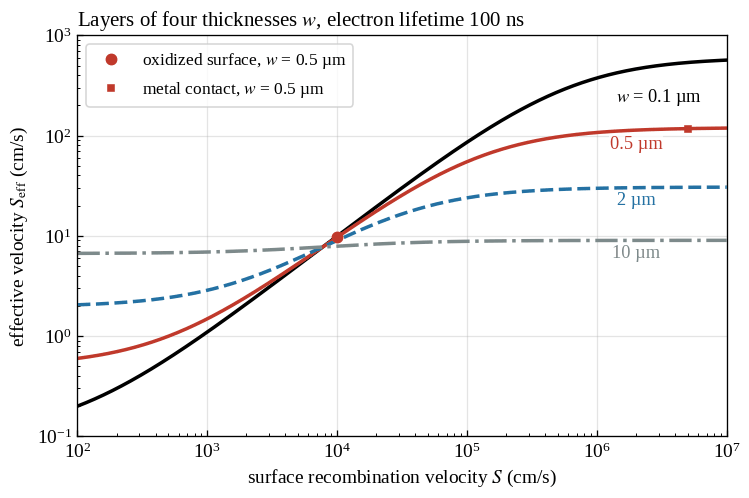

**1. Does thickening this heavily doped p-type silicon layer always shield the base better from its surface?**

No. Right of the common crossing, thicker layers have lower $S_{\rm eff}$ (electron flux per excess density in the base), because diffusion to the surface is harder. Left of it the order reverses: extra thickness mainly adds recombination.

**2. What electron diffusion coefficient $D$ does the crossing imply?**

There, the surface absorbs electrons exactly as an endless continuation of the layer would, so its position is irrelevant. This requires $S=\sqrt{D/\tau}$, with $\tau$ the lifetime. Reading $S\approx8\times10^3$ cm/s gives $D=S^2\tau\approx6$ cm²/s.

**3. The model omits band-gap narrowing. Would including it move the crossing?**

Only upwards. At fixed $D$ and $\tau$, narrowing multiplies every $S_{\rm eff}$ by the same factor, roughly 15 at this doping ($10^{19}$ cm⁻³).

**4. At the left edge, can recombination be counted as $S+w/\tau$?**

The base has 1000 times lower doping, so $S_{\rm eff}\approx10^{-3}(S+w/\tau)$. For red this gives $10^{-3}(100+500)=0.6$ cm/s, as drawn. For grey it gives 10.1, but the curve starts near 7. The diffusion length $\sqrt{D\tau}\approx8$ µm is shorter than that layer, so its far side holds fewer electrons than the sum assumes.